Parabolic glass growth and the dopant surface concentration

Premises and conventions

A dopant glass lies on planar silicon at constant temperature from time t = 0. The silicon fills x > 0 and is initially free of the dopant of the glass. C(x,t) is the number of dissolved dopant atoms per volume. The surface concentration C_s = C(0,t) is taken on the silicon side. The dose Q(t) is the number of dopant atoms per area in the silicon, and the flux J = dQ/dt counts positive inward.

(A1) Silicon reduces the dopant oxide of the glass. This reaction is the sole source of new SiO₂, and the glass is not used up.

(A2) The new SiO₂ has thickness X = √(Bt) with constant B. X counts the reaction product alone, as a layer of pure oxide with N_ox SiO₂ units per volume. Outside chemical formulas, B means this rate constant.

(A3) A constant fraction f, with 0 < f ≤ 1, of the dopant freed up to time t is in the silicon. The rest stays outside it.

(A4) In the silicon ∂C/∂t = D ∂²C/∂x² with constant diffusivity D, and C → 0 at large depth.

(A5) C_s is below the solubility C_sol, and all dopant in the silicon is dissolved.

(A6) The interface is held at x = 0: its recession is neglected. Problem 6 lifts this premise.

Problem 1. Dopant supplied by the reaction

Find the number s of dopant atoms freed per SiO₂ unit formed, for P₂O₅ and for B₂O₃. Then find Q(t) and J(t).

Solution. Write the dopant oxide as M₂Oₖ. Balancing M, O and Si gives

2 M₂Oₖ + k Si → k SiO₂ + 4 M,

so s = 4/k. The two cases are

2 P₂O₅ + 5 Si → 5 SiO₂ + 4 P, s = 4/5,
2 B₂O₃ + 3 Si → 3 SiO₂ + 4 B, s = 4/3.

By time t the reaction has formed N_ox X units of SiO₂ per area. By (A1) it has freed s N_ox X dopant atoms per area. With (A2) and (A3),

Q(t) = f s N_ox √(Bt),  (1)

J(t) = (f s N_ox/2) √(B/t).  (2)

The flux diverges as t → 0, but its time integral is finite and Q(0) = 0.

Problem 2. Response of the silicon to a given flux

Find C(x,t) and C_s(t) for a prescribed flux J(t).

Solution. Start with a unit dose placed at the surface at t = 0, with no later exchange through the surface. Its profile is

g(x,t) = exp[−x²/(4Dt)]/√(πDt).

Three checks establish this:

(i) ∂g/∂t and D ∂²g/∂x² both equal g [x²/(4Dt²) − 1/(2t)].
(ii) ∂g/∂x = 0 at x = 0 for t > 0, so nothing crosses the surface.
(iii) The integral of g over x > 0 is 1, and the width 2√(Dt) shrinks to zero as t → 0.

The diffusion equation is linear, so doses superpose. The dose J(τ) dτ delivered at time τ has spread for a time t − τ. Summing over τ gives

C(x,t) = ∫₀ᵗ J(τ) g(x, t − τ) dτ.  (3)

By (iii), the integral of (3) over depth is ∫₀ᵗ J dτ = Q(t), as required. At the surface,

C_s(t) = ∫₀ᵗ J(τ) dτ/√[πD(t − τ)].  (4)

Problem 3. Which growth law keeps C_s constant?

Let the dose follow a power law Q = q tⁿ with constants q > 0 and n > 0. Find C_s(t) and the exponent that makes it constant. Apply the answer to parabolic glass growth.

Solution. Insert J = n q τ^(n−1) in (4) and put τ = wt:

C_s = [n q t^(n−1/2)/√(πD)] ∫₀¹ w^(n−1) (1 − w)^(−1/2) dw.

The integral is Euler's beta integral, equal to Γ(n) √π/Γ(n + 1/2). With n Γ(n) = Γ(n + 1),

C_s = (q/√D) [Γ(n + 1)/Γ(n + 1/2)] t^(n−1/2).  (5)

C_s rises with time for n > 1/2, falls for n < 1/2, and is constant for n = 1/2. In the last case the dose and the diffusion length √(Dt) both grow as √t, and their ratio is fixed.

Parabolic growth is this case. Equation (1) has n = 1/2 and q = f s N_ox √B. Since Γ(3/2)/Γ(1) = √π/2,

C_s = f (s/2) N_ox √(πB/D).  (6)

Thus parabolic glass growth imposes a constant surface concentration. The factor s/2 is 2/5 for phosphorus and 2/3 for boron. At equal f and equal B/D, boron has 5/3 of the surface concentration of phosphorus. Quadrupling B doubles C_s, and quadrupling D halves it.

Problem 4. Profile and junction depth

Evaluate (3) for the flux (2) and check the dose. Find the junction depth x_j against a uniform background C_b < C_s of the opposite doping type.

Solution. By (6), the flux (2) can be written J(τ) = C_s √[D/(πτ)]. Put η = x/(2√(Dt)) and t − τ = t sin²θ. Then dτ/√[τ(t − τ)] becomes 2 dθ, with θ running from 0 to π/2, and

C = (2/π) C_s I(η), I(η) = ∫ exp(−η²/sin²θ) dθ.

The substitution u = cot θ gives

I(η) = ∫₀^∞ exp[−η²(1 + u²)] du/(1 + u²).

Differentiation removes the denominator and leaves a Gaussian integral. For η > 0,

dI/dη = −2η exp(−η²) ∫₀^∞ exp(−η²u²) du = −√π exp(−η²).

The complementary error function is erfc η = (2/√π) ∫_η^∞ exp(−v²) dv. With I(0) = π/2 it follows that I = (π/2) erfc η, so

C(x,t) = C_s erfc[x/(2√(Dt))].  (7)

For the dose, integration by parts gives

∫_a^∞ erfc η dη = exp(−a²)/√π − a erfc a.  (8)

With a = 0,

Q = 2 C_s √(Dt/π).  (9)

Inserting (6) returns Q = f s N_ox √(Bt), which is (1).

The junction lies where C = C_b:

x_j = 2 η_j √(Dt), with erfc η_j = C_b/C_s.  (10)

Because C_s is constant, so is η_j. The ratio x_j/X = 2 η_j √(D/B) is therefore independent of time.

Problem 5. The solubility bound

For which B does (A5) hold? What limits f at a given B?

Solution. Set C_s < C_sol in (6) and solve for B:

B < B_max = (4D/π) [C_sol/(f s N_ox)]².  (11)

Time does not appear. With the other premises in force, a reaction that meets (11) meets it throughout the run.

Now let the dissolved concentration at the surface be any function of time that does not exceed C_sol. By the maximum principle for the diffusion equation, C ≤ C_sol erfc η at all depths. By (9), the dissolved dose is then at most 2 C_sol √(Dt/π). Comparison with (1) gives

f ≤ f_max = [2 C_sol/(s N_ox)] √[D/(πB)].  (12)

If f_max < 1, the silicon cannot dissolve all the freed dopant. At least the fraction 1 − f_max then remains undissolved or outside the silicon.

Problem 6. The receding interface

Drop (A6). The silicon has N_Si atoms per volume. Find the concentration C_s′ at the moving interface, and the condition under which (6) approximates it.

Solution. Each SiO₂ unit uses one silicon atom. Measured from its starting position, the interface lies at

y = (N_ox/N_Si) √(Bt).

In the variable η this is the fixed position

λ = y/(2√(Dt)) = [N_ox/(2 N_Si)] √(B/D).  (13)

Try C = C_a erfc η for x > y, with a constant C_a. This solves the diffusion equation and vanishes as t → 0 at any x > 0. By (A3), the remaining silicon must hold the dose (1). Using (8) with a = λ,

2 C_a √(Dt) [exp(−λ²)/√π − λ erfc λ] = f s N_ox √(Bt).

Both sides grow as √t, so a constant C_a meets the condition at all times. With C_s still denoting the value (6),

C_a = C_s/[exp(−λ²) − √π λ erfc λ].

The interface concentration C_s′ = C_a erfc λ is again constant:

C_s′ = G C_s, G = erfc λ/[exp(−λ²) − √π λ erfc λ].  (14)

For small λ, the numerator of G is 1 − 2λ/√π + O(λ³) and the denominator is 1 − √π λ + O(λ²). Hence

G = 1 + (√π − 2/√π) λ + O(λ²).  (15)

Equations (6) and (13) give C_s = √π f s N_Si λ. The first-order correction is therefore

G − 1 ≈ (1 − 2/π) C_s/(f s N_Si).

Recession raises the interface concentration by this fraction. It is negligible for λ ≪ 1, that is, for C_s ≪ f s N_Si.

Problem 7. Slow phosphosilicate reaction at 900 °C

A phosphosilicate glass reacts with p-type silicon at 900 °C under (A1) to (A4). Treat a model system with these assumed parameters at that temperature:

B = 10⁻¹⁷ cm²/s
D = 2 × 10⁻¹⁵ cm²/s
f = 0.1
N_ox = 2.2 × 10²² cm⁻³
N_Si = 5 × 10²² cm⁻³
C_sol = 3 × 10²⁰ cm⁻³
acceptor background C_b = 10¹⁶ cm⁻³

All results below are those of this model.

(a) Find C_s.
(b) Check the solubility and recession conditions.
(c) Find X, Q, J and x_j after 900 s, 3600 s and 14400 s.
(d) Could the silicon dissolve all the freed phosphorus?

Solution.

(a) For phosphorus s/2 = 2/5. Here √(πB/D) = 0.125, and (6) gives

C_s = (2/5) f N_ox √(πB/D) = 1.10 × 10²⁰ cm⁻³.

(b) The ratio C_s/C_sol is 0.368, so (A5) holds. Equivalently, B lies below the bound B_max = 7.40 × 10⁻¹⁷ cm²/s from (11).

Equation (13) gives λ = 0.0156. By (14), recession raises the interface concentration by 1.01 %, and the first-order form (15) gives 1.00 %. The corrected value C_s′ = 1.11 × 10²⁰ cm⁻³ is also below C_sol.

(c) With C_b/C_s = 9.07 × 10⁻⁵, the root of (10) is η_j = 2.77. Premise (A2) and equations (1), (2) and (10) give:

t = 900 s: X = 0.949 nm, Q = 1.67 × 10¹⁴ cm⁻², J = 9.28 × 10¹⁰ cm⁻² s⁻¹, x_j = 74.3 nm

t = 3600 s: X = 1.90 nm, Q = 3.34 × 10¹⁴ cm⁻², J = 4.64 × 10¹⁰ cm⁻² s⁻¹, x_j = 149 nm

t = 14400 s: X = 3.79 nm, Q = 6.68 × 10¹⁴ cm⁻², J = 2.32 × 10¹⁰ cm⁻² s⁻¹, x_j = 297 nm

Each fourfold increase in time doubles X, Q and x_j and halves J. The ratio x_j/X stays at 78.3, and the surface concentration stays at 1.10 × 10²⁰ cm⁻³.

Where does the growing dose go if the surface concentration cannot rise? The plot shows the net doping |C − C_b| from (7) at the three times, with B, D and f as above and C_b = 10¹⁶ cm⁻³. All three profiles start from the same surface value below C_sol and only stretch in depth, so the dip that marks the junction moves from 74.3 nm to 149 nm and then to 297 nm.

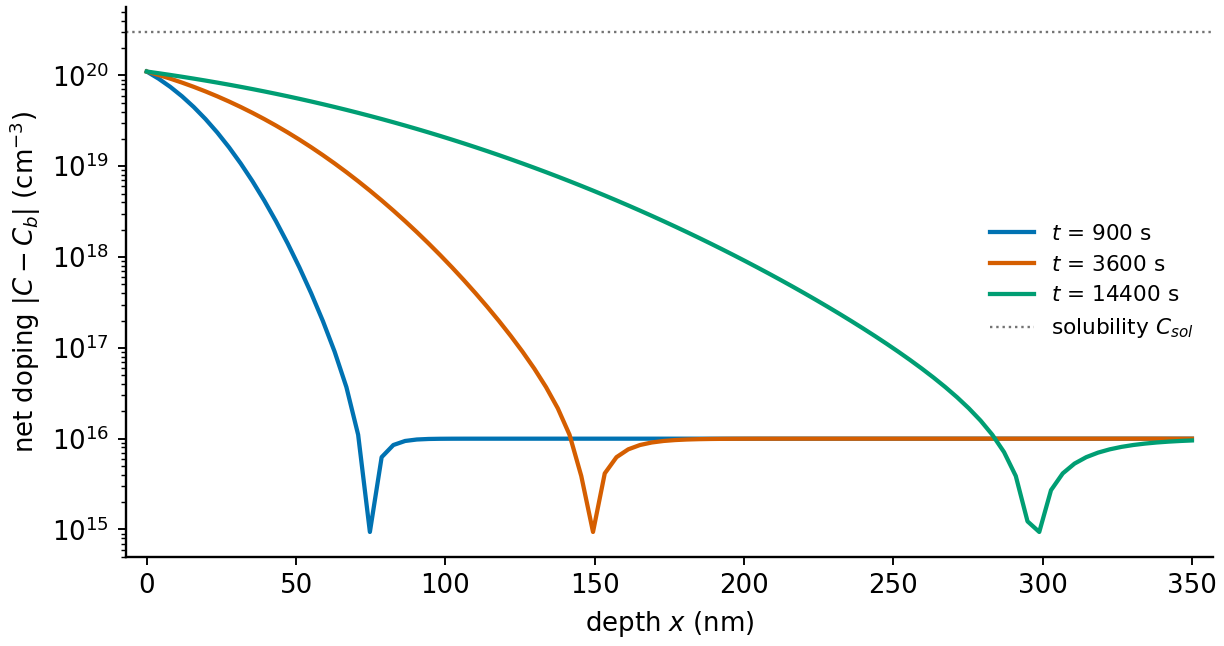

(d) No. With f = 1, equation (6) would require 1.10 × 10²¹ cm⁻³, which exceeds C_sol. Equation (12) limits the dissolved fraction to f_max = 0.272. The assumed f lies below this limit, so the constant surface concentration of the model, 1.10 × 10²⁰ cm⁻³, is set by f and the ratio B/D through (6) and does not depend on C_sol.